# Find the series resistance behind a NiGe contact

Take p-channel, inversion-mode Ge transistors with NiGe source and drain contacts. All voltages and currents below are magnitudes.

**Premises.** The constant series resistance $R_{SD}$ is split equally between source and drain. With $V=V_g-V_T-V_d/2$, the channel obeys

$$I=\frac{\beta V(V_d-IR_{SD})}{1+\theta_0V}.$$

The equal split leaves $V$ unchanged, because the source drop $IR_{SD}/2$ cancels half the total drop. $V_T$, $\beta$ and $\theta_0$ do not depend on gate bias; $\theta_0$ and $R_{SD}$ are shared by all channel lengths.

## The data

These readings are made up for the exercise and rounded to one decimal. The drain bias is $V_d=$ 0.05 V; subscripts 1 and 2 denote $V_g=$ 0.7 V and 1.3 V. The transconductance is $g=\partial I/\partial V_g$ at fixed $V_d$.

| Device | $I_1$ (µA) | $g_1$ (µA/V) | $I_2$ (µA) | $g_2$ (µA/V) |
|---|---|---|---|---|
| A, short | 45.2 | 72.6 | 71.8 | 27.1 |
| B, middle | 27.3 | 52.9 | 49.4 | 25.6 |
| C, long | 15.2 | 32.9 | 30.4 | 19.4 |

## Cancel the resistance

**Predict:** where does $R_{SD}$ go when you solve for $I$?

It joins $\theta_0$:

$$I=\frac{\beta VV_d}{1+\theta V},\quad \theta=\theta_0+\beta R_{SD},\quad g=\frac{\beta V_d}{(1+\theta V)^2}.$$

Hence $Y=I/\sqrt g=\sqrt{\beta V_d}\,V$, free of $R_{SD}$. With $\Delta V=V_{g2}-V_{g1}$, its slope is

$$s=\frac{Y_2-Y_1}{\Delta V},\qquad \beta=\frac{s^2}{V_d}.$$

**Predict:** can you find $\theta$ without $V_T$?

Yes. Since $s-\sqrt{g_2}=s\theta V_2/(1+\theta V_2)$, dividing by $I_2$ gives

$$\theta=\frac{s(s-\sqrt{g_2})}{I_2}.$$

| Device | $\beta$ (mA/V²) | $\theta$ (1/V) |
|---|---|---|
| A | 4.00 | 1.76 |
| B | 2.01 | 1.01 |
| C | 1.00 | 0.625 |

**Predict:** what is the slope of $\theta$ against $\beta$?

Using the end devices,

$$R_{SD}=\frac{\theta_A-\theta_C}{\beta_A-\beta_C}=379\ \Omega,$$

and $\theta_0=\theta_A-\beta_AR_{SD}=$ 0.245 V⁻¹. Device B is left as a test.

## Carry the errors through

**Predict:** do errors in $\beta$ and $\theta$ act separately?

They share readings, so combine them first. Differentiating the slope gives

$$\delta R_{SD}=\frac{\epsilon_A-\epsilon_C}{\beta_A-\beta_C},\qquad \epsilon=\delta\theta-R_{SD}\,\delta\beta.$$

Let $P=(2s-\sqrt{g_2})/I_2-2sR_{SD}/V_d$. Rounding allows errors up to $h_I=$ 0.05 µA and $h_g=$ 0.05 µA/V; the biases are taken as exact. To first order, $|\epsilon|\le E$, where

$$\begin{aligned}E={}&\frac{|P|}{\Delta V}\left(\frac{h_I}{\sqrt{g_1}}+\frac{I_1h_g}{2g_1^{3/2}}\right)+h_I\left|\frac{P}{\Delta V\sqrt{g_2}}-\frac{\theta}{I_2}\right|\\&+h_g\left|\frac{PI_2}{2\Delta V\,g_2^{3/2}}+\frac{s}{2I_2\sqrt{g_2}}\right|.\end{aligned}$$

Because $\delta\theta_0=(\beta_A\epsilon_C-\beta_C\epsilon_A)/(\beta_A-\beta_C)$, the bounds are

$$\Delta R_{SD}=\frac{E_A+E_C}{\beta_A-\beta_C},\qquad \Delta\theta_0=\frac{\beta_AE_C+\beta_CE_A}{\beta_A-\beta_C}.$$

**Check a corner.** Shift A's readings, in table order, by $(-,+,+,-)$ half-units and C's by the opposite signs. Repeating the extraction raises $R_{SD}$ by 5.4 Ω; the first-order bound is 5.5 Ω.

**Check the line.** At $\beta_B$ it predicts $\theta=$ 1.01 V⁻¹, against the extracted 1.01 V⁻¹. The difference is below $E_B=$ 0.0071 V⁻¹, so B is consistent with the line.

The plot below shows the extracted $\theta$ against $\beta$ for the three devices at $V_d=$ 0.05 V, with the line drawn through A and C only. Its slope is $R_{SD}$ and its intercept at $\beta=0$ is $\theta_0$. Device B, which was not used to draw the line, falls on it to within the size of its marker.

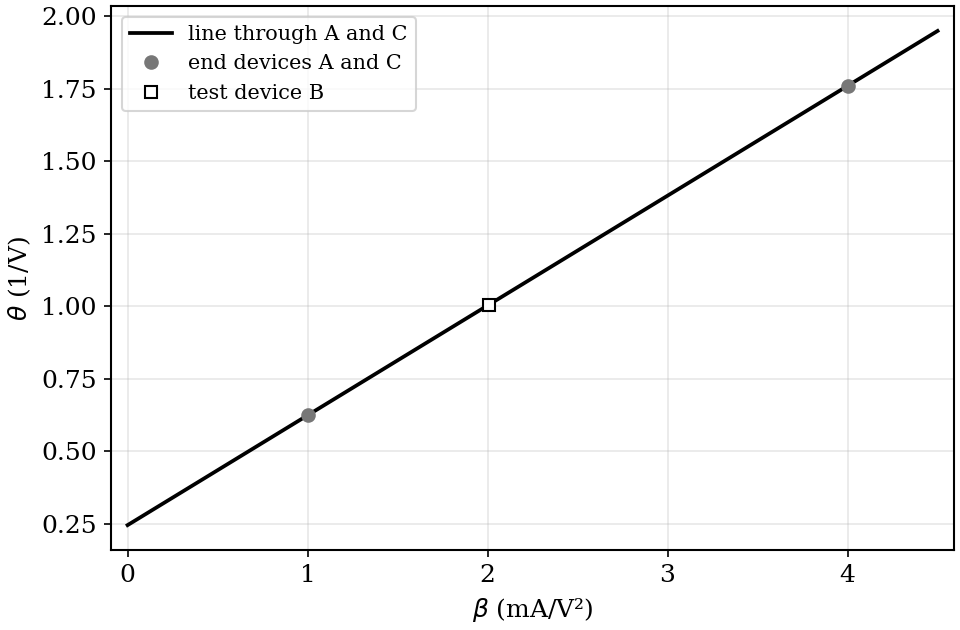

**Answer:** $R_{SD}=$ 379 ± 5.5 Ω and $\theta_0=$ 0.245 ± 0.017 V⁻¹, with first-order rounding bounds.